EDGE-CORRECTED CAPACITANCE OF A WIDE MICROSTRIP

C′ = ε [ w/h + (2/π)(1 + ln(πw/h)) ] + terms that vanish as h/w → 0
Z₀ = √(με)/C′

I. CONVENTIONS AND THE IMPEDANCE

[1] Beside “a wide strip over a ground plane”.
The strip is a perfect conductor of zero thickness and width w. It lies at y = h, |x| < w/2, and runs along z without end. The ground is the whole plane y = 0. One uniform dielectric (ε, μ) fills y > 0, both under and over the strip. The strip is at potential V and the ground at 0. C′ is the charge per length on both faces of the strip, divided by V. The potential is the bounded solution of Laplace's equation in the cross-section. "ln" is the natural logarithm, and SI units are used.

[2] Beside “an air-bridged gold line”.
The model of an air-bridged gold microstrip over a gold ground puts the perfect conductors of [1] in place of the metal. The gap and the space above have the assumed values ε = ε₀ and μ = μ₀. The bridge has no posts in this model. No property of gold enters, so the numbers in part IV belong to the model.

[3] Beside “Z₀ = √(με)/C′”.
Let E be the electrostatic field of the cross-section, multiplied by f(z − vt) with v = 1/√(με). Set H = ẑ × E/η with η = √(μ/ε). In the cross-section E has neither curl nor divergence. Turning a plane field by 90° exchanges these two properties, so H has neither as well, and the pair satisfies Maxwell's equations for a wave towards +z.

At the strip surface the normal field is E_n = σ/ε, where σ is the surface charge density. The tangential H has size E_n/η. Its circulation round the strip is the current:
I = ∮ (σ/(εη)) dl = Q′/(εη) = Q′/√(με),
because ε√(μ/ε) = √(με). Here Q′ = C′V at the same z and t. Hence Z₀ = V/I = √(με)/C′. What remains is the electrostatic problem for C′.

II. FIRST DERIVATION: MAXWELL'S EDGE MAP, MATCHED TO THE FIELD ABOVE

[4] Beside “near an edge the strip looks half-infinite”.
Take the right-hand edge and measure X = x − w/2 from it. The edge problem has a plate at y = h, X ≤ 0, over the full ground. With Z = X + iy and ζ = p + iq, Maxwell's map is
Z = (h/π)(1 + ζ + e^ζ), 0 ≤ q ≤ π.
In components:
X = (h/π)(1 + p + e^p cos q),
y = (h/π)(q + e^p sin q).
On q = 0 we have y = 0, and X rises from −∞ to ∞: this is the ground. On q = π we have y = h and X = (h/π)(1 + p − e^p). This X has its maximum, 0, at p = 0. The line q = π therefore covers the plate twice, once for each face.

[5] Beside “the map is one-to-one”.
For two different points ζ₁, ζ₂ with 0 < q < π, the quotient (Z₁ − Z₂)/(ζ₁ − ζ₂) is the mean of (h/π)(1 + e^ζ) along the straight segment between them. The imaginary part of 1 + e^ζ is e^p sin q > 0, so the mean is not zero and Z₁ ≠ Z₂.

[6] Beside “the image is the region outside the plate”.
Inside the ζ band, y > 0. Suppose an inner point fell on the level y = h. With r = π − q this means e^p = r/sin r, and then
πX/h = 1 + ln(r/sin r) − r cot r.
For 0 < r < π we have r/sin r > 1 and r cot r < 1, so X > 0: the point misses the plate. When ζ approaches the border of the band or goes to infinity, Z approaches the conductors or goes to infinity. The image is thus both open and closed in the region above the ground and off the plate. That region is connected, so the image is all of it.

[7] Beside “the charge is a difference of p”.
The edge potential is Vq/π. It is harmonic in the Z plane because ζ is an analytic function of Z. By the Cauchy–Riemann equations, the normal derivative of q on the plate equals the tangential derivative of p in size. The charge per length between two plate points p₁ < p₂ is therefore (εV/π)(p₂ − p₁). Just below q = π, at q = π − κ with small κ > 0,
y − h = (hκ/π)(e^p − 1).
Negative p is thus the lower face and positive p the upper face.

[8] Beside “charge within a distance s of the edge”.
Put X = −s in the plate equation:
e^p − 1 − p = πs/h.
There is one negative root p₋ and one positive root p₊. They obey
−p₋ = πs/h + 1 − e^(p₋),
p₊ = ln(πs/h + 1 + p₊).
For s ≫ h the lower face carries (εV/π)(πs/h + 1), up to a term that falls as e^(−πs/h). The upper face carries (εV/π) ln(πs/h), up to a term of order (h/s) ln(s/h).

[9] Beside “the lower face may be followed to the middle”.
Between two parallel plates at fixed potentials, departures from the uniform field are sums of sin(nπy/h) e^(−nπs/h) with n = 1, 2, …, for the part that decays away from the edge. At s = w/2 these terms are exponentially small in w/h. Up to a term that vanishes as h/w → 0, the right half of the lower face therefore carries
(εV/π)(½πw/h + 1).

[10] Beside “the upper face may not”.
The edge density on the upper face is (εV/π) dp₊/ds. Since ds/dp = (h/π)(e^p − 1), this equals
(εV/π)/(s + hp₊/π),
which tends to εV/(πs). This is a power law, so the upper face at the middle of the strip feels both edges. The edge map is used there up to a distance ℓ with h ≪ ℓ ≪ w, for instance ℓ = √(hw).

[11] Beside “seen from above, the gap closes”.
At distances large against h, the strip and the exposed ground lie on one level. Measure y′ upward from that level. The boundary value is V for |x| < w/2 and 0 elsewhere, and the bounded harmonic function above is
Φ = (V/π)[arctan((x + w/2)/y′) − arctan((x − w/2)/y′)].
Its upward field is
−∂Φ/∂y′ = (V/π)[(x + w/2)/(y′² + (x + w/2)²) − (x − w/2)/(y′² + (x − w/2)²)].
For y′ → 0 on the strip, with s = w/2 − x, this becomes
(V/π)[1/s + 1/(w − s)].
The first term agrees with the edge density of [10] in the overlap h ≪ s ≪ w. The second term is the far edge.

[12] Beside “the auxiliary length drops out”.
From s = ℓ to the middle s = w/2, the field above gives the charge
(εV/π) ∫ [1/s + 1/(w − s)] ds = (εV/π) ln((w − ℓ)/ℓ).
From the edge to s = ℓ, the edge map gives (εV/π) ln(πℓ/h). With ℓ = √(hw) both remainders vanish as h/w → 0, and
ln(πℓ/h) + ln(w/ℓ) = ln(πw/h).

[13] Beside “add the faces and double”.
The right half of the strip carries
Q′/2 = (εV/π)[½πw/h + 1 + ln(πw/h)].
The left half carries the same by mirror symmetry. Hence
C′ = ε [ w/h + (2/π)(1 + ln(πw/h)) ],
up to vanishing terms.

[14] Beside “why the logarithm has w and not w/2”.
If the edge map alone is followed on the upper face to s = w/2, the logarithm is ln(½πw/h). The total is then short by (2ε/π) ln 2. This amount does not vanish for large w/h. It is the charge, divided by V, that the term 1/(w − s) of [11] places on the two halves of the upper face, since the integral of 1/(w − s) from 0 to w/2 is ln 2.

III. SECOND DERIVATION: THE MAP OF THE FINITE STRIP, THEN ITS EXPANSION

[15] Beside “half of the cross-section is a polygon”.
Mirror symmetry makes x = 0 a line that no flux crosses. Keep x > 0, y > 0 with a cut along the right half of the strip. Follow the border with the region on the left:
• down the axis x = 0 to the upper face, angle π/2;
• out along the upper face to the tip, angle 2π;
• back along the lower face to the axis, angle π/2;
• down the axis to the origin, angle π/2;
• out along the ground.
By the Riemann mapping theorem the upper half of a t plane maps onto this region. Three border points can be prescribed: t = 0 for the upper corner, t = 1 for the origin, t = ∞ for infinity. The tip then has some value t = τ and the lower corner some value t = m, with 0 < τ < m < 1. The Schwarz–Christoffel formula gives
dz/dt = A (t − τ)/√(t(t − m)(t − 1)), where z = x + iy here.

[16] Beside “complete elliptic integrals”.
The argument is the parameter m, the square of the modulus:
K = K(m) = ∫₀^(π/2) dθ/√(1 − m sin²θ),
E = E(m) = ∫₀^(π/2) √(1 − m sin²θ) dθ.
Write K₁ = K(1 − m) and E₁ = E(1 − m).

[17] Beside “the two faces have the same length”.
The path out to the tip and the path back must cancel:
∫₀^m (t − τ) dt/√(t(m − t)(1 − t)) = 0.
With t = m sin²θ, the integral without the factor (t − τ) is twice K. With the factor t in its place it is 2(K − E), because m sin²θ = 1 − (1 − m sin²θ). Therefore
τ = 1 − E/K.

[18] Beside “the height fixes the scale”.
The lower piece of the axis has length
h = |A| ∫_m^1 (t − τ) dt/√(t(t − m)(1 − t)).
With t = 1 − (1 − m) sin²θ, this is |A|(2E₁ − 2τK₁). Insert τ:
h = (2|A|/K)(E₁K + EK₁ − KK₁).
Legendre's relation says that the last bracket is π/2. Hence h = π|A|/K.

[19] Beside “the width”.
The path from the axis to the tip has length w/2 = |A| J, with
J = ∫₀^τ (τ − t) dt/√(t(m − t)(1 − t)).
Division by h gives w/h = (2/π)KJ.

[20] Beside “the capacitance”.
A second map, du/dt = ½/√(t(t − m)(t − 1)), takes the half plane to a rectangle. The strip, 0 < t < m, becomes a side of length K. The ground, t > 1, becomes the opposite side at distance K₁. The two remaining sides are the pieces of the axis, which no flux crosses. The field in the rectangle is uniform, and a conformal map preserves flux, so the half strip carries εVK/K₁. The full strip has
C′ = 2εK/K₁.
Together with [19] this gives C′ in terms of w/h through m, for any ratio w/h.

[21] Beside “a wide strip means m → 1”.
In J the factor τ − t is at most τ, and τ < 1, so J/K < 2 and w/h < (4/π)K². This bound stays finite while m stays away from 1. Large w/h therefore forces m → 1. In that limit
K = ½ ln(16/(1 − m)) + vanishing terms, E → 1, K₁ → π/2.
The first relation reads 1 − m ≈ 16 (e^(−K))². Corrections in powers of 1 − m are thus exponentially small in K, even after multiplication by a power of K. In particular C′/ε = (4/π)K up to such corrections.

[22] Beside “m may be set to 1 inside J”.
For 0 < t < τ the replacement of √(m − t) by √(1 − t) divides the integrand by a factor between 1 and
[1 − (1 − m)/(1 − τ)]^(−1/2).
Since 1 − τ = E/K, the ratio (1 − m)/(1 − τ) is (1 − m)K/E, which is exponentially small in K. The tip approaches t = 1 as 1/K, far more slowly than m does.

[23] Beside “the remaining integral is elementary”.
Write τ − t = (1 − t) − (1 − τ). Then
J ≈ ∫₀^τ dt/√t − (1 − τ) ∫₀^τ dt/(√t(1 − t))
= 2√τ − (1 − τ) ln[(1 + √τ)²/(1 − τ)].
Set 1 − τ = 1/K, again up to exponentially small terms, and expand in 1/K:
J = 2 − 1/K − (ln 4 + ln K)/K + ¼/K² + O(1/K³).

[24] Beside “solve for the capacitance”.
Let c = C′/ε = (4/π)K, so that K = πc/4 and ln 4 + ln K = ln(πc). Then w/h = (2/π)KJ becomes
w/h = c − (2/π)(1 + ln(πc)) + 2/(π²c) + O(1/c²).
To leading order c = w/h. The relative difference between c and w/h is of order (h/w) ln(w/h), so ln(πc) may be replaced by ln(πw/h) with a vanishing error. This gives
c = w/h + (2/π)(1 + ln(πw/h)) + vanishing terms,
the same result as in [13].

[25] Beside “terms that vanish”.
Let L = ln(πw/h). One more step of the same substitution uses
ln(πc) = L + (2/π)(1 + L)h/w + …
The logarithm contributes (4/π²)(1 + L)h/w and the term 2/(π²c) contributes −(2/π²)h/w. The first neglected term is their sum:
C′/ε = w/h + (2/π)(1 + L) + (2/π²)(1 + 2L) h/w + O(L²h²/w²).
It is positive for w > h, so for sufficiently large w/h the two-term formula gives too small a capacitance.

IV. NUMBERS FOR THE MODEL

[26] Beside “check the formula against the finite-strip map”.
Choose 1 − m, compute w/h from [19] and c = C′/ε from [20], and compare c with the two-term formula at the same w/h.

1 − m = 0.01: w/h = 2.39, c = 4.694, formula 4.311, shortfall 8.2 %
1 − m = 0.0001: w/h = 5.00, c = 7.629, formula 7.387, shortfall 3.2 %
1 − m = 0.000001: w/h = 7.71, c = 10.56, formula 10.38, shortfall 1.7 %

The relative shortfall decreases down the list.

[27] Beside “one line in air”.
Take w = 50 µm and h = 5 µm, with the assumed ε₀ and μ₀ of [2]. The parallel-plate term alone gives 88.54 pF/m. The two-term formula gives
C′ = 113.6 pF/m and Z₀ = 29.36 Ω.
The finite-strip map, with K found from w/h = (2/π)KJ and the elementary J of [23] at 1 − τ = 1/K, gives
C′ = 114.9 pF/m and Z₀ = 29.02 Ω.
The edge map followed to the middle, as in [14], gives 109.7 pF/m. This lies further from the finite-strip value than the two-term formula does.

Does a wider strip cure the shortfall of each approximation? The edge contribution C′/ε − w/h is plotted against w/h for the finite-strip map, with the elementary J of [23], for the two-term formula, and for the edge map followed to the middle. The two-term formula closes on the finite-strip map as w/h grows, while the edge map alone stays below the two-term formula by the constant (2/π) ln 2 of [14].

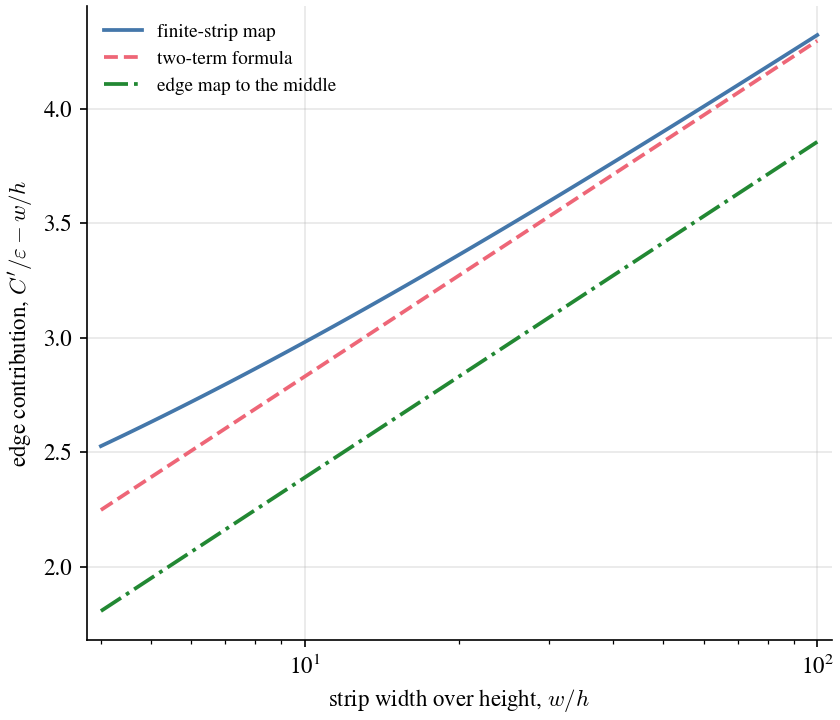

V. WHAT EACH ROUTE ASSUMES

[28] Common premises.
Both routes take perfect conductors, a strip of zero thickness, an infinite flat ground, a uniform dielectric in all of y > 0, and w ≫ h. The step from C′ to Z₀ uses the same uniform dielectric, because the wave in [3] has a single speed.

[29] First derivation.
It assumes that two approximate fields describe the upper face between them: the field of a half-infinite plate for s < ℓ, and the field over a closed gap for s > ℓ. It also assumes that their corrections add no finite charge in the limit h ≪ ℓ ≪ w. The agreement of the densities in the overlap supports this step but does not bound the corrections. Maxwell's map supplies the constant 1 and the factor π/h in the logarithm; the field above supplies the full width w.

[30] Second derivation.
It assumes no overlap region and no separate edge field. It rests on mirror symmetry, the Riemann mapping theorem, the Schwarz–Christoffel formula and Legendre's relation. The limit w ≫ h enters after the map of the finite strip is complete. This route therefore yields the first neglected term, and it confirms the matching that the first route assumes.